# Rumer, Kotani and Serber bases: Simonetta's theorem

## Paths and the three bases

Consider $N$ electrons with total spin $S$ and projection $M=S$, in units with $\hbar=1$. The one-electron spin functions $\alpha$ and $\beta$ are orthonormal, and in a product such as $\alpha\beta\alpha$ the position of a factor gives the number of its electron. Scalar products are taken in spin space, and the numbering of the electrons is the same in every basis. The spin of the first $k$ electrons is $\mathbf S_{(k)}=\mathbf s_1+\dots+\mathbf s_k$.

A **path** $p$ is a sequence of $N$ steps, each up ($+$) or down ($-$). Its height $h_k(p)$ is the number of up steps minus the number of down steps among the first $k$, and we require

$$h_0=0,\qquad h_k\ge 0,\qquad h_N=2S .$$

Every path then has $g=N/2-S$ down steps. Its **leading term** $\Phi_p$ is the spin product with $\alpha$ at each up step and $\beta$ at each down step.

**Kotani functions.** The operators $\mathbf S_{(k)}^2$ commute with one another and with the total $S_z$. By the branching rule, adding a spin $1/2$ to a spin $j$ gives $j+1/2$ and, if $j>0$, $j-1/2$, each once. Each path therefore labels one normalised function $K_p$ with $M=S$ and

$$\mathbf S_{(k)}^2K_p=\tfrac14\,h_k(p)\,[h_k(p)+2]\,K_p,\qquad k=1,\dots,N. \tag{1}$$

The $K_p$ form an orthonormal basis of the space with spin $S$ and $M=S$. We fix their phases by $\langle\Phi_p|K_p\rangle>0$; each derivation below shows that this coefficient does not vanish.

**Rumer functions.** Go through the down steps of $p$ from left to right, and join each down step $j$ to the nearest earlier up step $i$ that is still free. The condition $h_k\ge0$ guarantees that there is one. Give each such bond the singlet

$$[ij]=\frac{\alpha_i\beta_j-\beta_i\alpha_j}{\sqrt2},\qquad i<j,$$

and give each of the $2S$ unpaired electrons the spin $\alpha$. The product is the normalised Rumer function $R_p$. It has $M=S$ and is annihilated by the total raising operator, so its spin is $S$. Taking the first term of every singlet gives

$$\langle\Phi_p|R_p\rangle=2^{-g/2}. \tag{2}$$

**Serber functions.** The pairs $(1,2),(3,4),\dots$ are each coupled to spin 0 or 1, and the pair spins are added one after another. For odd $N$ the last electron is added at the end. The resulting functions are simultaneous eigenfunctions of the squared pair spins and of the $\mathbf S_{(k)}^2$ with even $k$.

**Order.** Write $q\le p$ if $h_k(q)\le h_k(p)$ for all $k$, so that $q$ nowhere rises above $p$. This is a partial order. The **leading-term order** is the dictionary order of the $\Phi_p$, read from the left with $\beta$ before $\alpha$. If $q\le p$ and $q\ne p$, then at the first step where the paths differ $q$ goes down and $p$ goes up, so $q$ precedes $p$ in leading-term order.

The lowest path, $p_1$, consists of $g$ repetitions of $+-$ followed by $2S$ up steps. Its Rumer function is the perfect-pairing function

$$R_{p_1}=[12][34]\cdots[2g-1,2g]\;\alpha_{2g+1}\cdots\alpha_N .$$

## The theorem

The Rumer functions have the expansion

$$R_p=\sum_{q\le p}K_q\,T_{qp}, \tag{3}$$

with diagonal coefficients

$$T_{pp}=\prod_{\text{down steps of }p}\sqrt{\frac{h+1}{2h}}\;>0, \tag{4}$$

where $h$ is the height from which the down step starts.

Number the paths $1,2,\dots$ in leading-term order. By (3) and (4), $T$ is upper triangular with a positive diagonal. The first $n$ Rumer functions are thus linearly independent and span the same space as the first $n$ Kotani functions. Removing from $R_n$ its projection on the span of its predecessors leaves $T_{nn}K_n$, so that

$$K_n=\frac{1}{T_{nn}}\Big(R_n-\sum_{m<n}K_m\langle K_m|R_n\rangle\Big). \tag{5}$$

This is **Simonetta's theorem**: Schmidt orthogonalisation of the Rumer functions in leading-term order, starting from perfect pairing, yields the Kotani functions. The transformation is the triangular matrix $T^{-1}$. It remains to prove (3) and (4).

## First derivation: partial spins and leading terms

### A bound on the partial spins of a Rumer function

Cut the sequence of electrons after electron $k$. Each down step among the first $k$ closes a bond that lies wholly to the left of the cut. If there are $d$ such steps, the remaining $k-2d=h_k(p)$ electrons on the left are open: they are unpaired or bonded across the cut.

Expand the singlets that cross the cut. Each resulting term of $R_p$ is a product of $d$ closed singlets, a function of the $h_k(p)$ open spins, and a function of the electrons on the right. Every component of $\mathbf s_i+\mathbf s_j$ annihilates $[ij]$, so $\mathbf S_{(k)}$ acts on such a term as the total spin of the open electrons. These can couple to a spin of at most $h_k(p)/2$.

Hence $R_p$ has no component in an eigenspace of $\mathbf S_{(k)}^2$ with spin above $h_k(p)/2$. By (1), $\langle K_q|R_p\rangle=0$ if $h_k(q)>h_k(p)$ for any $k$. Since the $K_q$ are a basis, this proves (3).

### The opposite bound for a Kotani function

Construct the Kotani functions by adding one electron at a time. Let $|h,m\rangle$ be a state of spin $h/2$ and projection $m/2$. With Clebsch–Gordan coefficients in the Condon–Shortley convention, an up step and a down step give

$$|h+1,m\rangle=\sqrt{\frac{h+1+m}{2h+2}}\;|h,m-1\rangle\,\alpha+\sqrt{\frac{h+1-m}{2h+2}}\;|h,m+1\rangle\,\beta ,$$

$$|h-1,m\rangle=-\sqrt{\frac{h+1-m}{2h+2}}\;|h,m-1\rangle\,\alpha+\sqrt{\frac{h+1+m}{2h+2}}\;|h,m+1\rangle\,\beta . \tag{6}$$

A given spin product fixes the projection after every step. Its coefficient in $K_q$ is therefore a single product of $N$ coefficients from (6), and it vanishes if a projection exceeds the spin at any step. In $\Phi_p$ the projection of the first $k$ electrons is $h_k(p)/2$, while in $K_q$ their spin is $h_k(q)/2$. It follows that

$$\langle\Phi_p|K_q\rangle=0\quad\text{unless}\quad p\le q. \tag{7}$$

For $q=p$ the projection equals the spin at every step. An up step contributes the coefficient of $\alpha$ in the first line of (6) at $m=h+1$, which is 1. A down step contributes the coefficient of $\beta$ in the second line at $m=h-1$, which is $\sqrt{h/(h+1)}$. Thus

$$\langle\Phi_p|K_p\rangle=\prod_{\text{down steps of }p}\sqrt{\frac{h}{h+1}} . \tag{8}$$

This is positive, so the Condon–Shortley phases agree with the phases chosen above.

### The diagonal

Take the scalar product of (3) with $\Phi_p$. A contributing path must satisfy $q\le p$ by (3) and $p\le q$ by (7), so the sum reduces to the term $q=p$:

$$\langle\Phi_p|R_p\rangle=\langle\Phi_p|K_p\rangle\,T_{pp}.$$

Insert (2) and (8), and assign one factor $1/\sqrt2$ to each of the $g$ down steps. The result is (4), which completes the first derivation.

## Second derivation: transpositions and induction

Let $P_{ij}$ interchange the spins of electrons $i$ and $j$, and write $P_k=P_{k,k+1}$. Steps $k$ and $k+1$ of a path form a **valley** if they are $-+$ and a **peak** if they are $+-$. In this derivation $h$ denotes the height $h_{k-1}$ before the two steps. Turning a valley of $p$ into a peak gives a path $p'$ whose $k$th height is $h+1$ instead of $h-1$ and whose other heights are unchanged.

### Transpositions acting on Rumer functions

For three electrons, direct expansion gives

$$[13]\alpha_2-[12]\alpha_3=\frac{\alpha\alpha\beta-\alpha\beta\alpha}{\sqrt2}=\alpha_1[23],$$

$$[13]\beta_2-[12]\beta_3=\frac{\beta\alpha\beta-\beta\beta\alpha}{\sqrt2}=\beta_1[23].$$

By linearity and relabelling, for any one-electron spin function $\chi$,

$$(P_k-1)\,[ik]\,\chi_{k+1}=\chi_i\,[k,k+1]. \tag{9}$$

At a valley of $p$, electron $k$ closes a bond $[ik]$, and electron $k+1$ is either unpaired or opens a bond $[k+1,j]$. In $p'$ the joining rule bonds $k$ to $k+1$, and $i$ takes over the former role of $k+1$: it is unpaired or bonded to $j$. All other bonds stay as they were. Equation (9) makes this same change, applied term by term if $k+1$ belongs to a singlet. Therefore

$$R_{p'}=(P_k-1)\,R_p . \tag{10}$$

### Transpositions acting on Kotani functions

Define $X_k=\sum_{j<k}P_{jk}$. Dirac's identity $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ gives

$$X_k=\mathbf S_{(k)}^2-\mathbf S_{(k-1)}^2+\frac{k-1}{2}-\frac34 .$$

By (1), each Kotani function is an eigenfunction of $X_k$. If step $k$ starts from height $h$, the eigenvalue is

$$x_k=\frac{k-1+h}{2}\quad\text{(up)},\qquad x_k=\frac{k-3-h}{2}\quad\text{(down)}. \tag{11}$$

Conjugating $X_k$ with $P_k$ replaces the label $k$ by $k+1$, so $P_kX_kP_k=X_{k+1}-P_k$. Multiplication by $P_k$ on the right gives

$$X_{k+1}P_k-P_kX_k=1 .$$

The $X_k$ are Hermitian, and the expectation value of this relation is

$$(x_{k+1}-x_k)\,\langle K_q|P_k|K_q\rangle=1 . \tag{12}$$

From (11), the difference $x_{k+1}-x_k$ is 1 for two equal steps, $h+1$ for a valley, and $-(h+1)$ for a peak.

The operator $P_k$ commutes with $\mathbf S_{(j)}^2$ for $j<k$, because it acts on other electrons, and for $j>k$, because $\mathbf S_{(j)}$ is symmetric in electrons $k$ and $k+1$. It therefore preserves every height other than $h_k$. For two equal steps, and for a peak with $h=0$, the neighbouring heights leave a single choice for $h_k$. The Kotani function is then an eigenfunction of $P_k$, with eigenvalue $+1$ and $-1$ respectively.

The remaining paths fall into valley–peak pairs $p,p'$ with $h\ge1$. In the basis $(K_p,K_{p'})$, equation (12) fixes the diagonal of $P_k$, and $P_k^2=1$ fixes the modulus of the off-diagonal element $b=\langle K_{p'}|P_k|K_p\rangle$:

$$P_k=\begin{pmatrix}\dfrac1{h+1}&b^*\\ b&-\dfrac1{h+1}\end{pmatrix},\qquad |b|=\frac{\sqrt{h(h+2)}}{h+1}. \tag{13}$$

### The induction

In the perfect-pairing function, the first $k$ electrons consist of complete singlets together with no further spin, one further spin, or a set of $\alpha$ spins. This function thus satisfies (1) for the path $p_1$, and by (2) it has the chosen phase. Hence $R_{p_1}=K_{p_1}$. This agrees with (3) and (4), since every down step of $p_1$ starts from height 1.

If all peaks of a path start from height 0, the path cannot descend once it has reached height 2, and it must be $p_1$. Every other path therefore has a peak with $h\ge1$, which can be lowered to a valley. Each lowering reduces the sum of the heights, so repetition ends at $p_1$. In reverse, every path is reached from $p_1$ by turning valleys into peaks.

Suppose that (3) holds for $p$. By (10),

$$R_{p'}=\sum_{q\le p}(P_k-1)K_q\,T_{qp}. \tag{14}$$

Any path $r$ that appears on the right has the heights of some $q\le p$, except possibly at $k$. There

$$h_k(r)\le h_{k-1}(q)+1\le h_{k-1}(p)+1=h_k(p').$$

Thus $r\le p'$, and (3) holds for $p'$.

A term in $K_{p'}$ must come from $q=p$ or $q=p'$, and the second of these is absent from the sum. Consequently $T_{p'p'}=b\,T_{pp}$. In passing from $p$ to $p'$, one down step from height $h$ is replaced by one from height $h+1$. The product in (4) then changes by the factor

$$\sqrt{\frac{h+2}{2(h+1)}}\;\sqrt{\frac{2h}{h+1}}=\frac{\sqrt{h(h+2)}}{h+1}=|b| .$$

This proves (4) for the modulus of $T_{pp}$.

### The phase

Solving (3) successively from the lowest path upward expresses $K_p$ as $R_p/T_{pp}$ plus Rumer functions of paths $q\le p$ with $q\ne p$. Every spin product in $R_q$ arises from $\Phi_q$ by interchanging $\alpha$ and $\beta$ within some bonds. Such an interchange moves a $\beta$ to the left and raises none of the partial projections. None of these lower Rumer functions can therefore contain $\Phi_p$, and (2) gives

$$\langle\Phi_p|K_p\rangle=\frac{2^{-g/2}}{T_{pp}}\ne0 .$$

The chosen phase makes $T_{pp}$ positive, which completes the second derivation. It also makes $b=T_{p'p'}/T_{pp}$ positive in (13).

### The recursion for five electrons

Equations (13) and (14) generate whole columns of $T$. The five doublets of five electrons are obtained as follows.

| $n$ | Path | $R_n$ | Obtained as |
|---|---|---|---|
| 1 | $+-+-+$ | $[12][34]\alpha_5$ | perfect pairing |
| 2 | $+-++-$ | $[12]\alpha_3[45]$ | $(P_4-1)R_1$ |
| 3 | $++--+$ | $[14][23]\alpha_5$ | $(P_2-1)R_1$ |
| 4 | $++-+-$ | $\alpha_1[23][45]$ | $(P_4-1)R_3$ |
| 5 | $+++--$ | $\alpha_1[25][34]$ | $(P_3-1)R_4$ |

The result is

$$T=\begin{pmatrix}1&-\frac12&-\frac12&\frac14&-\frac12\\ 0&\frac{\sqrt3}{2}&0&-\frac{\sqrt3}{4}&0\\ 0&0&\frac{\sqrt3}{2}&-\frac{\sqrt3}{4}&0\\ 0&0&0&\frac34&-\frac12\\ 0&0&0&0&\frac1{\sqrt2}\end{pmatrix}.$$

The zero $T_{23}$ is required by (3), because neither of paths 2 and 3 lies below the other. The overlap matrix of the Rumer functions is $T^{\mathsf T}T$, so its determinant is $\prod_pT_{pp}^2$, here 0.158.

## The allyl doublets

Model the $\pi$ system of the allyl radical by three orthonormal, singly occupied orbitals $\phi_1,\phi_2,\phi_3$, with $\phi_2$ on the central carbon atom. A spin function $\Theta$ defines a state by antisymmetrisation of $\phi_1\phi_2\phi_3\Theta$. In the overlap of two such states, every permutation other than the identity has a vanishing spatial factor. With a common normalisation, their overlap therefore equals that of the spin functions.

For $N=3$ and $S=1/2$ the paths are $+-+$ and $++-$. Their Rumer functions are

$$R_1=[12]\alpha_3=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad R_2=\alpha_1[23]=\frac{\alpha\alpha\beta-\alpha\beta\alpha}{\sqrt2}.$$

They describe the structures with the $\pi$ bond on one side of the central atom and the unpaired electron on the other side.

By the first route, $K_1=R_1$, so $T_{12}=\langle R_1|R_2\rangle=-1/2$. The down step of the second path starts from height 2, so $T_{22}=\sqrt3/2$. By the second route, (10) and (13) with $h=1$ give both coefficients together:

$$R_2=(P_2-1)K_1=-\tfrac12K_1+\tfrac{\sqrt3}{2}K_2 .$$

Inversion yields

$$K_1=R_1,\qquad K_2=\frac{2R_2+R_1}{\sqrt3}=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6}. \tag{15}$$

Electrons 1 and 2 form a singlet in $K_1$ and a triplet in $K_2$. For three electrons the Serber and Kotani coupling schemes are the same, so these are also the Serber functions.

To compare the descriptions of one state in the two bases, take the model Hamiltonian

$$H=J\left(\mathbf s_1\cdot\mathbf s_2+\mathbf s_2\cdot\mathbf s_3-\tfrac12\right)=\tfrac J2\,(P_1+P_2-2),\qquad J>0 .$$

In the Kotani basis $P_1$ is diagonal with entries $-1$ and $1$, and $P_2$ is given by (13). Hence

$$H=\frac J4\begin{pmatrix}-5&\sqrt3\\ \sqrt3&-3\end{pmatrix},$$

with eigenvalues $-3J/2$ and $-J/2$. The corresponding eigenfunctions are

$$\Theta_0=\tfrac{\sqrt3}{2}K_1-\tfrac12K_2=\frac{R_1-R_2}{\sqrt3},\qquad \Theta_1=\tfrac12K_1+\tfrac{\sqrt3}{2}K_2=R_1+R_2 .$$

The ground state lies $J/4$ below the perfect-pairing energy $-5J/4$. For an assumed coupling $J$ = 2 eV, the resonance energy of the model is 0.500 eV and its two doublets are 2 eV apart.

The Kotani weights in $\Theta_0$ are $3/4$ and $1/4$, the probabilities of finding electrons 1 and 2 in a singlet and in a triplet. For an expansion $\sum_nc_nR_n$ with real coefficients, the Chirgwin–Coulson weights are defined by $w_n=c_n\sum_m\langle R_n|R_m\rangle c_m$. Both equal $1/2$ in $\Theta_0$. The unequal Kotani weights thus describe a state in which the two bonds are equivalent, expressed in a basis that singles out the pair $(1,2)$.

## Four-electron singlets and the Serber basis

Appending a down step to each allyl path gives the two singlet paths for $N=4$. The new electron bonds to the previously unpaired one:

$$R_1=[12][34],\qquad R_2=[14][23],\qquad \langle R_1|R_2\rangle=-\tfrac12 .$$

The added step starts from height 1 and contributes a factor 1 to (4). The matrix $T$ is therefore that of allyl, and again $K_1=R_1$ and $K_2=(2R_2+R_1)/\sqrt3$.

The sign of the overlap depends on the orientation of the bonds. Reversing one bond gives $\tilde R_2=[14][32]=-R_2$, and the Schmidt procedure then yields

$$K_1=R_1,\qquad \tilde K_2=\frac{2\tilde R_2-R_1}{\sqrt3}=-K_2,\qquad \langle R_1|\tilde R_2\rangle=\tfrac12 . \tag{16}$$

Let $t_+=\alpha\alpha$, $t_0=(\alpha\beta+\beta\alpha)/\sqrt2$ and $t_-=\beta\beta$ be the triplet functions of a pair. A total singlet requires equal pair spins, so the Serber functions, labelled by these spins, are

$$Z_{00}=[12][34],\qquad Z_{11}=\frac{t_+t_--t_0t_0+t_-t_+}{\sqrt3}.$$

Expansion of the Rumer functions gives

$$2R_2+R_1=\alpha\alpha\beta\beta+\beta\beta\alpha\alpha-\tfrac12(\alpha\beta+\beta\alpha)(\alpha\beta+\beta\alpha).$$

Thus $K_1=Z_{00}$ and $K_2=Z_{11}$. The orthogonalised Rumer functions are the Serber functions with pair spins $(0,0)$ and $(1,1)$, up to the overall sign shown in (16).

For general $N$ and $S$, a pair $(k,k+1)$ with odd $k$ has spin 1 or 0 according as $P_k=+1$ or $-1$. The Serber functions follow from the Kotani functions by diagonalising the blocks (13) for all odd $k$. These rotations commute, because each acts on one odd-numbered height and its coefficients depend on an even-numbered height, which none of them changes. Up to phase, the eigenfunctions of a block are

$$Z_{\text{triplet}}=\frac{\sqrt{h+2}\,K_p+\sqrt h\,K_{p'}}{\sqrt{2h+2}},\qquad Z_{\text{singlet}}=\frac{-\sqrt h\,K_p+\sqrt{h+2}\,K_{p'}}{\sqrt{2h+2}}. \tag{17}$$

The two bases therefore coincide, up to phases, if and only if no path has a valley beginning at an odd step. The three-electron doublets and four-electron singlets meet this condition. The four-electron triplets do not: the paths $++-+$ and $+++-$ mix according to (17) with $h=2$.

How far do the Kotani and Serber bases differ within one block? The plot shows the squared coefficients of the peak $K_{p'}$ and the valley $K_p$ in $Z_{\text{singlet}}$, from (17), against the height $h$ before the pair; only integer heights occur, and only even ones for a Serber pair. At $h=0$ there is no valley and the peak is itself a pair singlet, at $h=2$ the weights are already $2/3$ and $1/3$, and with increasing height both approach $1/2$.

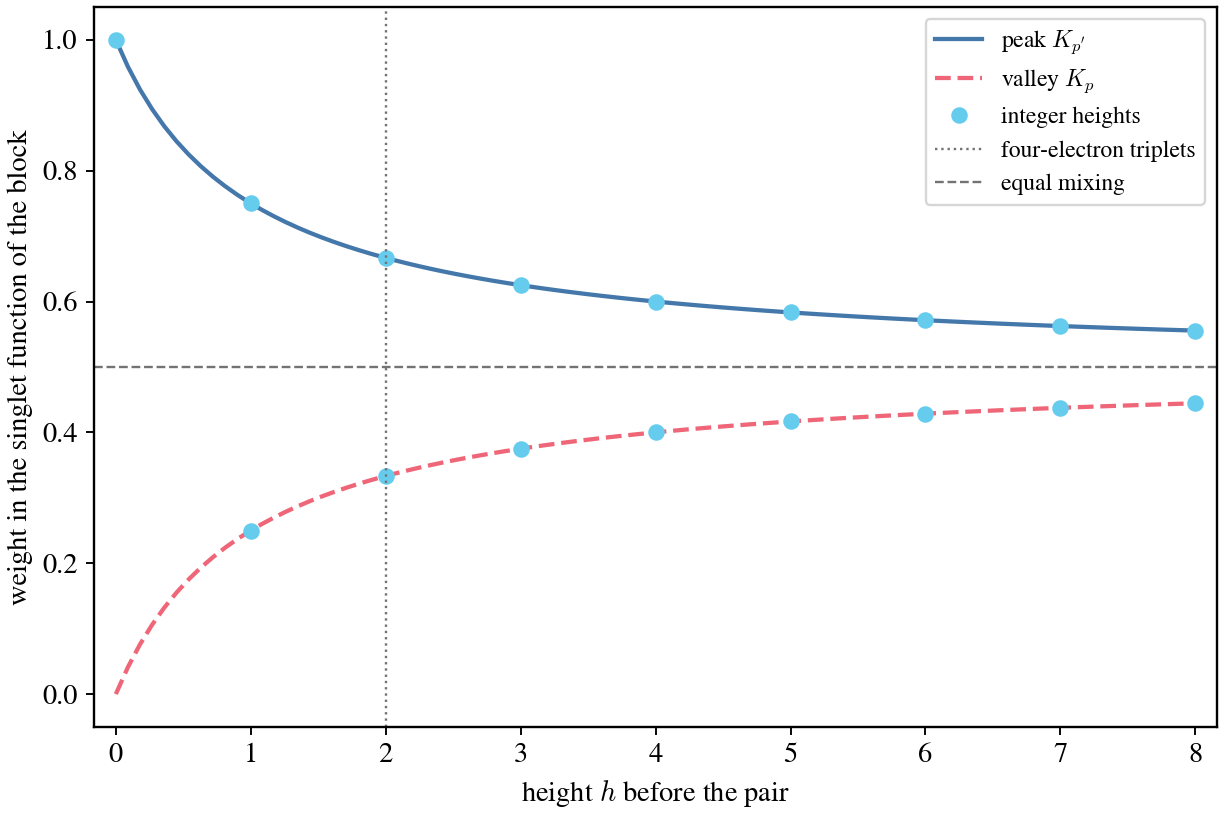

## What each route assumes

**Both routes** assume spins $1/2$, the spin-space scalar product, one numbering of the electrons for all bases, and the branching rule that makes the functions (1) a complete orthonormal set. Neither uses a Hamiltonian. Neither assumes that the Rumer functions are independent or complete, since both properties follow from (3) and (4). The linear relations carry over to antisymmetrised states for any fixed orbital product, because antisymmetrisation is linear. Their reading as a Schmidt orthogonalisation of those states was obtained for orthonormal, singly occupied orbitals.

**The first route** uses the addition of angular momenta: $n$ spins $1/2$ have a total spin of at most $n/2$, a projection cannot exceed its spin, and the coupling coefficients are those of (6). It treats each path separately and uses no permutation operators. It gives the vanishing of $T_{qp}$ unless $q\le p$, the diagonal of $T$, and the agreement of the chosen phases with the Condon–Shortley convention.

**The second route** uses Dirac's identity, the multiplication rules of transpositions, the three-spin identity (9), and the fact that every path can be built from perfect pairing by turning valleys into peaks. It needs no Clebsch–Gordan coefficients. It gives all elements of $T$ recursively, together with the matrices (13) that connect the Kotani and Serber bases.

**The order** enters both routes at the passage from (3) to (5), which requires each path to come after all paths below it. Leading-term order has this property, and any other order with it yields the same Kotani functions. The requirement cannot simply be dropped. Starting the allyl orthogonalisation from $R_2$ would retain $R_2$ as a basis function, and $P_1R_2=R_1+R_2$ shows that it has no definite spin for the pair $(1,2)$.